# The transadmittance of a saturated MOSFET: from two basis functions to the Bessel formula

## 1. Premises and conventions

The transadmittance $y_m$ of a transistor is the ratio of its small-signal drain current to its small-signal gate–source voltage, at fixed drain voltage. Its value at zero frequency is the transconductance $g_m$. Signals vary as $e^{j\omega t}$, with $j^2=-1$, $\omega\ge 0$ and the real part understood. Terminal currents count as positive into the device.

Take a p-channel transistor of width $W$ and length $L$, with the source at $x=0$ and the drain at $x=L$. Let $V(x,t)$ be the channel potential relative to the source. The results hold under five premises.

1. The channel is long and strongly inverted, and its hole charge per unit area is $C_{ox}u$, where $u=V-V_{GS}+V_T$. The oxide capacitance per unit area $C_{ox}$ and the threshold voltage $V_T<0$ are constants.
2. Holes move by drift with a constant mobility $\mu$, and their number is conserved along the channel.
3. Saturation is represented by $u(L,t)=0$ with $L$ fixed. Current that reaches $x=L$ enters the drain without delay.
4. The signal charge on the gate is opposite to that in the channel. There are no other capacitances and no series resistances.
5. The signal is treated to first order in its amplitude.

At the bias point, the value of $u$ at the source is the overdrive

$$U=V_T-V_{GS}=|V_{GS}-V_T|>0 .$$

The gate voltage does not depend on $x$, so $\partial V/\partial x=\partial u/\partial x$. The hole current in the $+x$ direction is therefore

$$i=-W\mu C_{ox}\,u\,\frac{\partial u}{\partial x}=-\frac{W\mu C_{ox}}{2}\,\frac{\partial (u^2)}{\partial x}.$$

Conservation of holes, $WC_{ox}\,\partial u/\partial t+\partial i/\partial x=0$, turns this into an equation for $u$:

$$\frac{\partial u}{\partial t}=\frac{\mu}{2}\,\frac{\partial^2(u^2)}{\partial x^2}. \tag{1}$$

> **Predict.** In the steady state, which power of $u$ varies linearly along the channel?

With the left side of (1) equal to zero, $u^2$ is linear in $x$. Introduce $\xi=1-x/L$, which runs from 0 at the drain to 1 at the source. The end values of $u$ give $u^2=U^2\xi$. The bias current from source to drain and its derivative with respect to $U$ are

$$I_{SD}=\frac{W\mu C_{ox}U^2}{2L},\qquad g_m=\frac{W\mu C_{ox}U}{L}.$$

## 2. The equation for the signal

Apply a signal of complex amplitude $v=-v_{gs}$, so that positive $v$ draws more holes into the channel. Define the profile $f(\xi)$ by

$$u^2=U^2\xi+2U f(\xi)\,v\,e^{j\omega t}.$$

Taking the square root to first order in $v$ gives

$$u=U\sqrt{\xi}+\frac{f(\xi)}{\sqrt{\xi}}\,v\,e^{j\omega t}.$$

At the source $u$ changes by $v$, so $f(1)=1$. At the drain $u^2$ stays zero, so $f(0)=0$.

> **Predict.** Insert these two expressions in (1). In how many independent combinations do $\omega$, $\mu$, $U$ and $L$ appear?

They appear in one. The first-order terms read $j\omega f/\sqrt{\xi}=(\mu U/L^2)f''$, where a prime means $d/d\xi$. Hence

$$f''=s\,\frac{f}{\sqrt{\xi}},\qquad s=j\omega t_0,\qquad t_0=\frac{L^2}{\mu U}. \tag{2}$$

Write $\Omega=\omega t_0$, so that $s=j\Omega$.

The signal part of the channel current is $g_m v f'(\xi)$. The current into the drain terminal is minus its value at $\xi=0$. Since $v_{gs}=-v$ as well, the two signs cancel in $y_m$. By premise 4, the current into the gate is minus the net current entering the channel through its two ends, and the signs cancel again in the gate admittance $y_g=i_g/v_{gs}$. The normalized admittances are

$$Y_m=\frac{y_m}{g_m}=f'(0),\qquad Y_g=\frac{y_g}{g_m}=f'(1)-f'(0). \tag{3}$$

## 3. Terminal currents as weighted charges

The signal charge between $\xi$ and $\xi+d\xi$ is $C_0\,v\,f\,d\xi/\sqrt{\xi}$, where $C_0=WLC_{ox}=g_mt_0$. Integrating (2) over the channel expresses $Y_g$ through the total of this charge.

> **Predict.** By what linear function of $\xi$ must (2) be multiplied before integrating, so that the slope $f'(0)$ survives and the slope $f'(1)$ drops out?

The weight has to vanish at the source, so take $1-\xi$. Integration by parts gives

$$\int_0^1(1-\xi)f''\,d\xi=-f'(0)+f(1)-f(0)=1-f'(0).$$

With (2) and (3), the two admittances become

$$Y_m=1-s\int_0^1(1-\xi)\frac{f}{\sqrt{\xi}}\,d\xi,\qquad Y_g=s\int_0^1\frac{f}{\sqrt{\xi}}\,d\xi . \tag{4}$$

Of the current that charges the element at $\xi$, a fraction $1-\xi$ is thus withheld from the drain. The remaining fraction $\xi$ is supplied as extra current by the source.

Both integrals carry a factor $s$. A profile that is correct through order $s^n$ therefore yields admittances that are correct through order $s^{n+1}$. In the models below, $f$ is built from a few basis functions, and the admittances are defined by (4).

## 4. One basis function

At $s=0$, equation (2) reduces to $f''=0$, and the boundary conditions give $f=\xi$. The one-function model keeps this profile at every frequency.

> **Predict.** Insert $f=\xi$ in (4). Is the drain's share of the total signal charge more or less than one half?

It is less, because the charge density $\sqrt{\xi}$ is largest at the source, where the drain's weight vanishes. The integrals are

$$\int_0^1\sqrt{\xi}\,d\xi=\frac23,\qquad \int_0^1(1-\xi)\sqrt{\xi}\,d\xi=\frac23-\frac25=\frac4{15},$$

so the share is $2/5$. The model gives

$$Y_m^{(1)}=1-\frac{4}{15}s,\qquad Y_g^{(1)}=\frac23 s . \tag{5}$$

The profile is correct at order $s^0$. By the argument of Section 3, the coefficients $4/15$ and $2/3$ are then exactly those of the full equation (2). A single basis function suffices for the low-frequency expansion $y_m/g_m=1-\tfrac{4}{15}j\omega t_0+\dots$, which describes a delay of $\tfrac4{15}t_0$.

The second result in (5) identifies the low-frequency gate capacitance as $C_{gs}=\tfrac23C_0$. Define the transit frequency $f_T=\omega_T/2\pi$ as the frequency at which the ratio $g_m/(\omega C_{gs})$ equals one:

$$\omega_T=\frac{g_m}{C_{gs}}=\frac{3}{2t_0}. \tag{6}$$

> **Predict.** Equation (5) gives $|Y_m^{(1)}|^2=1+\tfrac{16}{225}\Omega^2$. Does this establish that the drain signal grows with frequency?

It does not. A term in $s^2$ in $Y_m$ is real and contributes to $|Y_m|^2$ at the same order $\Omega^2$, and (5) lacks that term. No model with a single fixed basis function contains it: the condition $f(1)=1$ sets the amplitude of the function, and (4) is then linear in $s$. At least two basis functions are needed.

## 5. Two basis functions

Expand the profile as $f=\xi+s f_1+\dots$. At first order, (2) requires $f_1''=\sqrt{\xi}$, with $f_1=0$ at both ends.

> **Predict.** Integrate twice. Which new power of $\xi$ appears?

The new power is $\xi^{5/2}$, and the solution is $f_1=-\tfrac4{15}(\xi-\xi^{5/2})$. Take this shape as the second basis function and leave its complex amplitude $c$ free:

$$f=\xi+c\,\varphi(\xi),\qquad \varphi=\xi-\xi^{5/2}.$$

The boundary conditions hold for any $c$. To fix $c$, impose the Galerkin condition: the residual $f''-sf/\sqrt{\xi}$, multiplied by $\varphi$ and integrated over the channel, must vanish. Since $\varphi$ is zero at both ends, integration by parts gives

$$\int_0^1\varphi' f'\,d\xi+s\int_0^1\frac{\varphi f}{\sqrt{\xi}}\,d\xi=0 .$$

Here $f'=1+c\varphi'$, and the integral of $\varphi'$ is zero. What remains is one linear equation,

$$(K+sM)\,c=-sB,$$

with the coefficients

$$K=\int_0^1\varphi'^{\,2}\,d\xi=1-2+\frac{25}{16}=\frac9{16},$$

$$M=\int_0^1\frac{\varphi^2}{\sqrt{\xi}}\,d\xi=\frac25-\frac12+\frac2{11}=\frac9{110},$$

$$B=\int_0^1\sqrt{\xi}\,\varphi\,d\xi=\frac25-\frac14=\frac3{20}.$$

> **Predict.** What must $B/K$ be if the model is to reproduce $f_1$? What does $M/K$ represent?

The ratio $B/K$ must be $4/15$, and the values above confirm it. The ratio $M/K=8/55$ is a relaxation time in units of $t_0$, because the solution

$$c=-\frac{\tfrac4{15}s}{1+\tfrac8{55}s} \tag{7}$$

has a pole at $s=-55/8$. With the gate voltage held fixed, a disturbance of shape $\varphi$ decays in this model with the time constant $\tfrac8{55}t_0$.

The admittances (4) need two further integrals:

$$\int_0^1\frac{\varphi}{\sqrt{\xi}}\,d\xi=\frac13,\qquad \int_0^1(1-\xi)\frac{\varphi}{\sqrt{\xi}}\,d\xi=\frac13-\frac3{20}=\frac{11}{60}.$$

Thus $Y_m^{(2)}=1-\tfrac4{15}s-\tfrac{11}{60}sc$ and $Y_g^{(2)}=\tfrac23s+\tfrac13sc$. Inserting (7) solves the model in closed form:

$$Y_m^{(2)}=1-\frac4{15}s+\frac{\tfrac{11}{225}s^2}{1+\tfrac8{55}s}=\frac{1-\tfrac4{33}s+\tfrac1{99}s^2}{1+\tfrac8{55}s}, \tag{8}$$

$$Y_g^{(2)}=\frac23s-\frac{\tfrac4{45}s^2}{1+\tfrac8{55}s}.$$

The profile is now correct through order $s$, so both admittances are correct through order $s^2$. This settles the question about the magnitude:

$$|Y_m|^2=1+\left(\frac{16}{225}-\frac{22}{225}\right)\Omega^2+O(\Omega^4)=1-\frac2{75}\Omega^2+O(\Omega^4).$$

The drain signal falls as the frequency rises from zero. The two-function model is the smallest of this family that gives both the delay and this fall.

## 6. All orders: the Bessel formula

> **Predict.** The first two powers in the profile are $\xi$ and $\xi^{5/2}$. Which comes next?

The next is $\xi^4$. Each order of (2) divides by $\sqrt{\xi}$ and integrates twice, which raises the exponent by $3/2$. The solution that vanishes at the drain is therefore proportional to $\sum_n b_n s^n\xi^{1+3n/2}$, with $b_0=1$. A second, independent solution starts with $\xi^0$ and is excluded by $f(0)=0$.

Matching powers of $\xi$ in (2) gives

$$\left(1+\frac{3n}2\right)\frac{3n}2\,b_n=b_{n-1},\qquad\text{so}\qquad b_n=\left(\frac49\right)^n\frac{\Gamma(5/3)}{n!\,\Gamma(n+5/3)}.$$

Define

$$D(s)=\sum_{n=0}^\infty b_ns^n=1+\frac4{15}s+\frac1{45}s^2+\frac4{4455}s^3+\dots$$

The ratio $b_n/b_{n-1}$ tends to zero, so the series converges for every $s$. The condition $f(1)=1$ fixes the normalization, and (3) gives the transadmittance:

$$f(\xi)=\xi\,\frac{D(s\,\xi^{3/2})}{D(s)},\qquad Y_m=\frac1{D(s)}. \tag{9}$$

Because $D(0)=1$, the profile is analytic in $s$ near zero. This justifies the expansions in Sections 4 and 5.

> **Predict.** The modified Bessel function of the first kind is
> $$I_\nu(a)=\sum_{n=0}^\infty\frac{(a/2)^{2n+\nu}}{n!\,\Gamma(n+\nu+1)}.$$
> Which order $\nu$ and which argument $a$ make its series proportional to $D(s)$?

The gamma functions match for $\nu=2/3$, and the powers match for $(a/2)^2=4s/9$. Then $D=\Gamma(5/3)\,(a/2)^{-2/3}I_{2/3}(a)$, and the general result is

$$\boxed{\;\frac{y_m}{g_m}=\frac{(a/2)^{2/3}}{\Gamma(5/3)\,I_{2/3}(a)},\qquad a=\frac43\sqrt{j\omega t_0}\;} \tag{10}$$

All fractional powers take their principal values. The factor $(a/2)^{2/3}$ cancels against the same factor in $I_{2/3}(a)$, leaving a function of $s$ without a branch point.

In this notation the profile is $f=\sqrt{\xi}\,I_{2/3}(a\xi^{3/4})/I_{2/3}(a)$. The identity $dI_\nu/da+(\nu/a)I_\nu=I_{\nu-1}$ gives its slope at the source, and (3) then gives

$$Y_g=\sqrt{s}\,\frac{I_{-1/3}(a)}{I_{2/3}(a)}-Y_m . \tag{11}$$

## 7. The models against the general result

> **Predict.** At which power of $s$ should (8) first differ from (10)?

Section 5 guarantees agreement through $s^2$, so the first candidate is $s^3$. Inverting the series for $D$ gives

$$Y_m=1-\frac4{15}s+\frac{11}{225}s^2-\left(\frac8{1125}+\frac4{4455}\right)s^3+O(s^4).$$

The first two terms are (5), and the third is the one found in (8). The cubic term of (8) is $-\tfrac8{1125}s^3$, so

$$Y_m-Y_m^{(2)}=-\frac4{4455}s^3+O(s^4).$$

> **Predict.** Could a larger but finite set of basis functions reproduce (10) at all frequencies?

It could not. A finite Galerkin model is a finite set of equations with coefficients linear in $s$, so its transadmittance is a rational function with finitely many poles. The poles of (10) follow from the product formula for Bessel functions, valid for $\nu>-1$:

$$I_\nu(a)=\frac{(a/2)^\nu}{\Gamma(\nu+1)}\prod_{n=1}^\infty\left(1+\frac{a^2}{z_n^2}\right).$$

Here $z_n$ are the infinitely many positive zeros of the Bessel function $J_\nu$. With $\nu=2/3$ and $a^2=16s/9$,

$$Y_m=\prod_{n=1}^\infty\frac1{1+s/\lambda_n},\qquad \lambda_n=\frac9{16}z_n^2 . \tag{12}$$

Each of the infinitely many poles belongs to a mode of the channel that decays with time constant $t_0/\lambda_n$. Comparing the terms of first order in $s$ gives the sum rule $\sum_n 1/\lambda_n=4/15$.

The first zero is $z_1$ = 3.376, which gives $\lambda_1$ = 6.410. This slowest mode supplies 58.5 percent of the sum. The two-function model puts its single decay rate at $K/M=55/8$ = 6.875, which is 7.3 percent higher. The sign of the difference follows from the Rayleigh–Ritz principle: $K/M$ is the Rayleigh quotient of $\varphi$ for the problem $-f''=\lambda f/\sqrt{\xi}$ with $f=0$ at both ends, so it cannot lie below $\lambda_1$.

> **Predict.** Set $s=j\Omega$ in (12). Can the magnitude rise anywhere? Is the phase lag larger or smaller than $\tfrac4{15}\Omega$?

Each factor has the magnitude $(1+\Omega^2/\lambda_n^2)^{-1/2}$, so $|Y_m|$ falls monotonically from one. The phase lag $\theta$ is the sum of the lags of the factors. For $\Omega>0$ the sum rule bounds it:

$$\theta=\sum_{n=1}^\infty\arctan\frac{\Omega}{\lambda_n}<\frac4{15}\Omega . \tag{13}$$

The two-function model does not keep the monotonic fall, since (8) approaches $\tfrac5{72}s$ at large $|s|$.

The product also gives a condition for premise 5. The ratio of the signal in $u$ to its bias value is $(v/U)f/\xi$. By (9), its magnitude is $|v|/U$ times $|D(j\Omega\xi^{3/2})/D(j\Omega)|$. Because $|D(j\Omega)|$ increases with $\Omega$, the last factor is at most one. Thus $|v|\ll U$ keeps the signal small relative to the bias along the whole channel, including the drain end.

## 8. A p-MOSFET at three times its transit frequency

Take a model silicon p-MOSFET with these assumed parameters: $L$ = 2 µm, $W$ = 20 µm, $C_{ox}$ = 5 fF/µm², hole mobility $\mu$ = 100 cm²/(V s) and $V_T$ = −0.5 V. The dimensional results below are those of this model. Bias it in saturation at $V_{GS}$ = −1 V, so that $U$ = 0.50 V.

The formulas of Sections 1 to 4 give:

| Quantity | Value |
|---|---|
| Bias current $I_{SD}$ | 62.5 µA |
| Transconductance $g_m$ | 0.250 mA/V |
| Gate capacitance $C_{gs}$ | 133 fF |
| Time scale $t_0$ | 800 ps |
| Transit frequency $f_T$ | 298 MHz |
| Operating frequency $3f_T$ | 895 MHz |

> **Predict.** Find $s$ and $a$ at $\omega=3\omega_T$. Which of the assumed parameters do you need?

None is needed. Equation (6) gives $s=\tfrac92j$, and $\sqrt{j}=(1+j)/\sqrt2$ gives $a=2+2j$. The two models reduce to

$$Y_m^{(1)}=1-\frac65j,\qquad Y_m^{(2)}=\frac54\cdot\frac{35-24j}{55+36j}.$$

In the next table, the error is the modulus of the complex difference from (10), divided by the modulus of (10).

| Description | Real part | Imaginary part | Magnitude | Lag (degrees) | Error (percent) |
|---|---|---|---|---|---|
| One function, (5) | 1 | −1.20 | 1.56 | 50.2 | 101 |
| Two functions, (8) | 0.307 | −0.746 | 0.807 | 67.6 | 7.39 |
| Bessel formula, (10) | 0.357 | −0.715 | 0.800 | 63.5 | reference |

The one-function model puts the magnitude above one, where (12) requires it to be below one. The second basis function brings the magnitude below one and reduces the error by more than a factor of ten. At the lower frequency $f_T$, where $s=\tfrac32j$, the two errors are 11 and 0.30 percent.

The magnitude $|y_m|/g_m$ is plotted against $\omega/\omega_T$ for the three descriptions, none of which depends on the assumed parameters in these variables. The Bessel result falls monotonically from one, whereas the one-function model rises from the start. The two-function model follows the Bessel magnitude closely up to about the marked frequency $3\omega_T$, but then passes through a minimum and eventually rises above one as well.

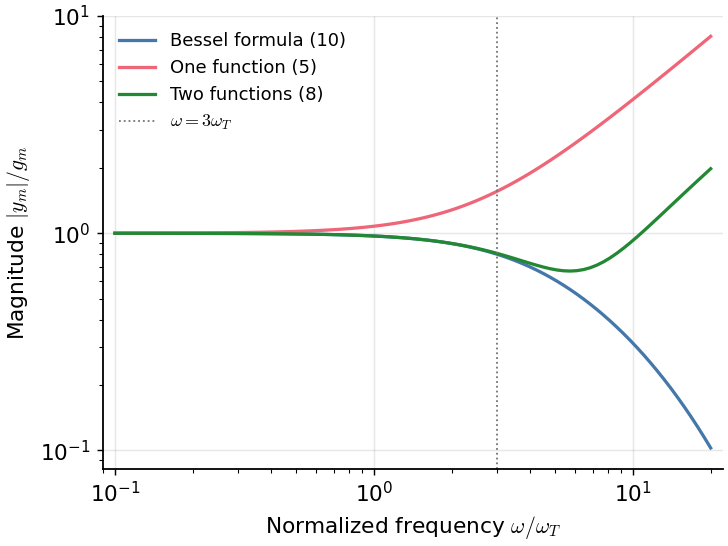

For a gate signal of amplitude 5 mV at $3f_T$, equation (10) gives $|y_m|$ = 0.200 mA/V and a drain signal of amplitude 1.00 µA. The drain signal lags the gate signal by $\theta/\omega$ = 197 ps. As (13) requires, this is shorter than the low-frequency delay $\tfrac4{15}t_0$ = 213 ps.

> **Predict.** The low-frequency quantities give a current gain $g_m/(\omega C_{gs})=1/3$ at this frequency. Is the gain $|y_m/y_g|$ smaller than $1/3$ by the full factor $|Y_m|$?

It is not, because the gate admittance is reduced too. Equation (11) gives $|y_g|$ = 0.824 times $\omega C_{gs}$, while $|y_m|$ is 0.800 times $g_m$. The current gain is therefore 0.324. The two-function model gives 0.321.

> **Predict.** Double $L$ at the same overdrive, and run the new device at three times its own transit frequency. What happens to $y_m/g_m$ and to the time lag?

The time $t_0$ grows by a factor of four, and $f_T$ falls by the same factor. The argument remains $a=2+2j$, so $y_m/g_m$ keeps its magnitude of 0.800 and its lag of 63.5 degrees, while the time lag $\theta/\omega$ becomes four times as long.